# Tangent construction for the Paschen minimum

The Paschen minimum is the lowest breakdown voltage that a gas gap has at any product of pressure and spacing. It can be read from a graph of the ionization coefficient. Plot $f=\alpha/p$ against $x=E/p$ and find the steepest ray from the origin that still reaches the curve. The ray touches the curve at the minimum, so that

$$
f'(x_*)=\frac{f(x_*)}{x_*},
$$

and $\alpha/E$, the ionization per volt, is greatest there. This page derives the result twice, first by differentiating the Paschen curve and then by comparing straight lines at fixed voltage.

## Conventions and starting point

Two parallel plates a distance $d$ apart carry a voltage $V$. The field between them is uniform, $E=V/d$. The gas has pressure $p$ and a fixed temperature.

- $\alpha$ is the number of ionizing collisions per electron and per unit length along the field.
- $\gamma$ is the number of electrons released from the cathode per arriving ion. It is constant.
- $f(x)=\alpha/p$ is a function of $x=E/p$ alone.
- $u=pd$ is the pressure–distance product, so $x=V/u$.

One electron leaving the cathode becomes $e^{\alpha d}$ electrons at the anode and leaves $e^{\alpha d}-1$ ions behind. These ions release $\gamma(e^{\alpha d}-1)$ new electrons at the cathode. The discharge sustains itself when this number reaches one:

$$
\alpha d=K,\qquad K=\ln\!\left(1+\frac1\gamma\right).
$$

Since $\alpha d=pd\,f(E/p)$, the breakdown condition is

$$
u\,f\!\left(\frac{V}{u}\right)=K. \tag{1}
$$

Dividing $\alpha d=K$ by $V=Ed$ gives a second form:

$$
\frac{\alpha}{E}=\frac{f(x)}{x}=\frac{K}{V}. \tag{2}
$$

**Nitrogen model.** For a nitrogen-filled process chamber we use the form

$$
f(x)=A\,e^{-B/x}.
$$

The coefficients are assumed: $A$ = 8 m⁻¹ Pa⁻¹, $B$ = 240 V m⁻¹ Pa⁻¹ and $\gamma$ = 0.01. The numbers below therefore belong to this model and are not measured properties of nitrogen. With these inputs $K$ = 4.62.

## Route 1: differentiate the Paschen curve

Let $f$ be twice differentiable with $f'>0$. Equation (1) then fixes one $x$ for each $u$ on the curve, and with it one breakdown voltage $V(u)=u\,x(u)$.

**Step 1: how $x$ changes along the curve.** Write (1) as $u f(x)=K$ and differentiate with respect to $u$:

$$
f+u f'\frac{dx}{du}=0
\quad\Longrightarrow\quad
\frac{dx}{du}=-\frac{f}{u f'}.
$$

**Step 2: the slope of the Paschen curve.** From $V=ux$,

$$
\frac{dV}{du}=x+u\frac{dx}{du}=x-\frac{f}{f'}. \tag{3}
$$

The slope vanishes if and only if $f'=f/x$. The line from the origin to the point $(x,f)$ has slope $f/x$, and the tangent there has slope $f'$. Equal slopes mean that the tangent passes through the origin.

**Step 3: minimum or maximum.** Differentiate (3) once more. The chain rule gives

$$
\frac{d^2V}{du^2}
=\frac{d}{dx}\!\left(x-\frac{f}{f'}\right)\frac{dx}{du}
=\frac{f f''}{f'^2}\left(-\frac{f}{u f'}\right)
=-\frac{f^2 f''}{u f'^3}. \tag{4}
$$

With $f'>0$, the Paschen curve bends upward where $f$ bends downward. A tangent point with $f''<0$ is therefore a local minimum of $V$.

**Step 4: from local to global.** Suppose that $f'=f/x$ has one solution and that $f''<0$ there. Since $f$ is continuous and increasing, $u=K/f(x)$ covers an interval as $x$ runs over all positive values. On this interval $dV/du$ is continuous and has one zero. By (4) it is negative just to the left of the zero and positive just to the right. It cannot change sign anywhere else, so $V$ falls up to the tangent point and rises after it. The local minimum is the lowest point of the whole curve.

**Step 5: ionization per volt.** Each positive $x$ belongs to one point of the curve, and (2) gives $\alpha/E=K/V$ there. With $K$ constant, the smallest $V$ is the largest $\alpha/E$.

### Nitrogen model by route 1

The derivatives are

$$
f'=\frac{B}{x^2}f,\qquad
f''=\frac{B(B-2x)}{x^4}f .
$$

The tangent condition $B/x^2=1/x$ has the single solution $x_*=B$. There $f''=-f/B^2<0$, so the point is the minimum. With $f(B)=A/e$, equation (1) gives

$$
(pd)_{\min}=\frac{eK}{A},\qquad
V_{\min}=\frac{eKB}{A}. \tag{5}
$$

For the assumed coefficients this is $(pd)_{\min}$ = 1.57 Pa m and $V_{\min}$ = 376 V. In a gap of 3 cm the minimum lies at a pressure of 52.3 Pa.

Three points of the same curve show the minimum. The column $E/\alpha$ is the voltage an electron crosses per ionizing collision, the inverse of the ionization per volt.

| $x/B$ | $E/p$ (V m⁻¹ Pa⁻¹) | $E/\alpha$ (V) | $pd$ (Pa m) | $V$ (V) |
|---|---|---|---|---|
| 1/2 | 120 | 111 | 4.26 | 512 |
| 1 | 240 | 81.5 | 1.57 | 376 |
| 2 | 480 | 98.9 | 0.951 | 457 |

In each row $V$ is $K$ times $E/\alpha$, as (2) requires. The middle row has the smallest value in both columns.

## Route 2: rotate a ray at fixed voltage

This route never forms the curve $V(u)$. It fixes the voltage and asks whether any $pd$ allows breakdown.

**Step 1: turn the breakdown condition into a line.** At voltage $V$ the discharge sustains itself or grows if $u f(x)\ge K$. Put $u=V/x$ and rearrange:

$$
f(x)\ \ge\ \frac{K}{V}\,x. \tag{6}
$$

The right side is a ray from the origin with slope $K/V$. At fixed $V$, each position $x$ on the axis stands for one value of the product, $pd=V/x$. So voltage $V$ can break down the gap at some $pd$ if and only if the graph of $f$ reaches the ray somewhere. A lower voltage means a steeper ray.

**Step 2: find the steepest ray that still reaches the graph.** Let $f(x)/x$ have a largest value $m$, attained at $x_*$. Then

$$
f(x)\le m x\ \text{ for all } x>0,\qquad f(x_*)=m x_*.
$$

Two cases settle the question.

- If $V<K/m$, then $K/V>m$, and $f(x)\le mx<(K/V)x$ for every $x$. Condition (6) fails at every $pd$.
- If $V=K/m$, the ray is the line $mx$ itself. Condition (6) holds at $x_*$.

Hence

$$
V_{\min}=\frac{K}{m}=K\,\frac{x_*}{f(x_*)},\qquad
(pd)_{\min}=\frac{V_{\min}}{x_*}=\frac{K}{f(x_*)}. \tag{7}
$$

Since $f/x=\alpha/E$, the number $m$ is the greatest ionization per volt. This half of the result needs no further step.

**Step 3: touching means tangent.** The vertical distance from the graph up to the line is $D(x)=mx-f(x)$. It is nowhere negative and it is zero at $x_*$, so $x_*$ is an interior minimum of $D$. If $f$ is differentiable there, $D'(x_*)=0$, which gives

$$
f'(x_*)=m=\frac{f(x_*)}{x_*}.
$$

### Nitrogen model by route 2

Put $s=B/x$. The slope of the ray through a point of the graph is

$$
\frac{f(x)}{x}=\frac{A}{B}\,s\,e^{-s}.
$$

The inequality $e^{t}\ge 1+t$, with equality at $t=0$, becomes $e^{s-1}\ge s$ for $t=s-1$. Therefore $s e^{-s}\le 1/e$, with equality at $s=1$. The steepest ray has slope $m=A/(eB)$ and touches at $x_*=B$. Equation (7) then returns both expressions in (5), without a derivative.

**Above the minimum.** The same picture gives the pressure window for a supply voltage larger than $V_{\min}$. Insert $f/x$ into (6) and use (5):

$$
s\,e^{1-s}\ \ge\ \frac{V_{\min}}{V},\qquad pd=\frac{sV}{B}. \tag{8}
$$

The derivative of $s e^{1-s}$ is $(1-s)e^{1-s}$. The left side thus rises from zero to one at $s=1$ and then falls back towards zero. For $V>V_{\min}$ the ray cuts the graph twice, and the gap breaks down between the two cuts.

Take a supply of 600 V across the 3 cm gap. The cuts lie at $s$ = 0.317 and $s$ = 2.30. The model gap breaks down at pressures from 26.4 Pa to 192 Pa. As $V$ is lowered towards $V_{\min}$, both cuts move to $s=1$ and the window closes on the tangent point.

Where does a ray of fixed voltage meet the graph of $f$? The plot shows $f(x)$ for the nitrogen model with $A$ = 8 m⁻¹ Pa⁻¹ and $B$ = 240 V m⁻¹ Pa⁻¹, together with the rays of slope $K/V$ at $V_{\min}$ = 376 V and at the supply voltage of 600 V, both for $\gamma$ = 0.01. The steeper ray only touches the graph, at $x_*=B$, while the flatter one cuts it at $E/p$ = 104 and 758 V m⁻¹ Pa⁻¹ and runs below it in between, where the gap breaks down.

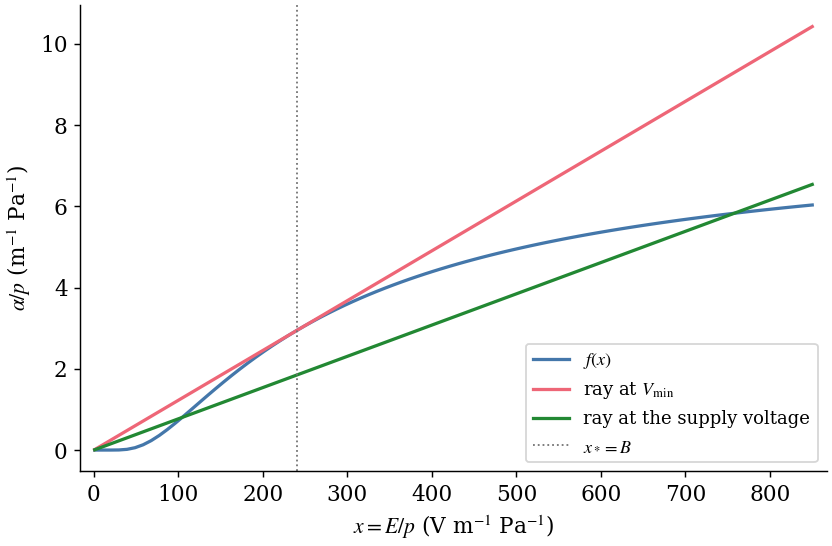

**A different cathode.** The graph of $f$ does not contain $\gamma$, so a different constant $\gamma$ leaves $x_*$ in place. By (7), $V_{\min}$ and $(pd)_{\min}$ both scale with $K$. For an assumed $\gamma$ of 0.1, the model's minimum moves to 196 V at 0.815 Pa m.

## What each route assumes

### Shared premises

Both routes use a uniform field, a function $f$ of $E/p$ alone, the condition $\alpha d=K$, and a constant $\gamma$.

The last premise carries weight. Let $\gamma$, and with it $K$, depend on $x$. Then $V=xK(x)/f(x)$, and a stationary voltage requires

$$
\frac{f'}{f}=\frac1x+\frac{K'}{K}.
$$

This is the tangent condition if $K'=0$ at that point. In the nitrogen model it reads $B/x=1+xK'/K$. If $\gamma$ rises with $x$, then $K'<0$ and the voltage minimum lies at $x>B$. For example, $K\propto x^{-k}$ with $0<k<1$ puts it at $x=B/(1-k)$. The greatest $\alpha/E$ stays at $x=B$, because $f/x$ does not contain $\gamma$. The two halves of the result then refer to different points.

### Route 1

- $f$ is twice differentiable and increasing.
- $f'=f/x$ has one solution, and $f''<0$ there.

The first premise gives a single-valued curve $V(u)$ that can be differentiated twice. The second turns a stationary point into the lowest point. In return, the route gives the slope (3) and the curvature (4) of the whole Paschen curve.

### Route 2

- $f(x)/x$ attains a largest value at some positive $x$.
- $f$ is differentiable at that point, if the touch is to be written as $f'=f/x$.

The route does not need $f$ to be increasing, and it does not need a single tangent point. If $f$ has a corner at $x_*$, equation (7) still holds, although $f'(x_*)$ does not exist. If the steepest ray touches at several points, each of them gives a value of $pd$ with the same lowest voltage.

### A case that separates the routes

Consider a made-up gas with two ionization steps,

$$
\frac{f}{A}=e^{-1/y}+a\,e^{-b/y},\qquad y=\frac{x}{B},
$$

with assumed $a$ = 30 and $b$ = 20. The equation $f'=f/x$ is satisfied at each of these three points:

| $x/B$ | ray slope $f/x$, in $A/B$ | voltage, in $KB/A$ | sign of $f''$ | Paschen curve |
|---|---|---|---|---|
| 1.00 | 0.368 | 2.72 | negative | local minimum |
| 3.63 | 0.243 | 4.12 | positive | local maximum |
| 18.4 | 0.601 | 1.66 | negative | local minimum |

The single-solution premise of route 1 fails here. Its curvature formula (4) still sorts the points into minima and a maximum, but does not say which minimum is lower. Route 2 compares the slopes: the third ray is the steepest of the three, so its voltage is the lowest of the three.

For a gas with several tangent points, the construction therefore reads: **take the tangent from the origin that has the whole graph of $f$ on or below it.** Its point of contact gives $x_*$ and $f(x_*)$, and (7) turns these into the voltage and the $pd$ of the Paschen minimum.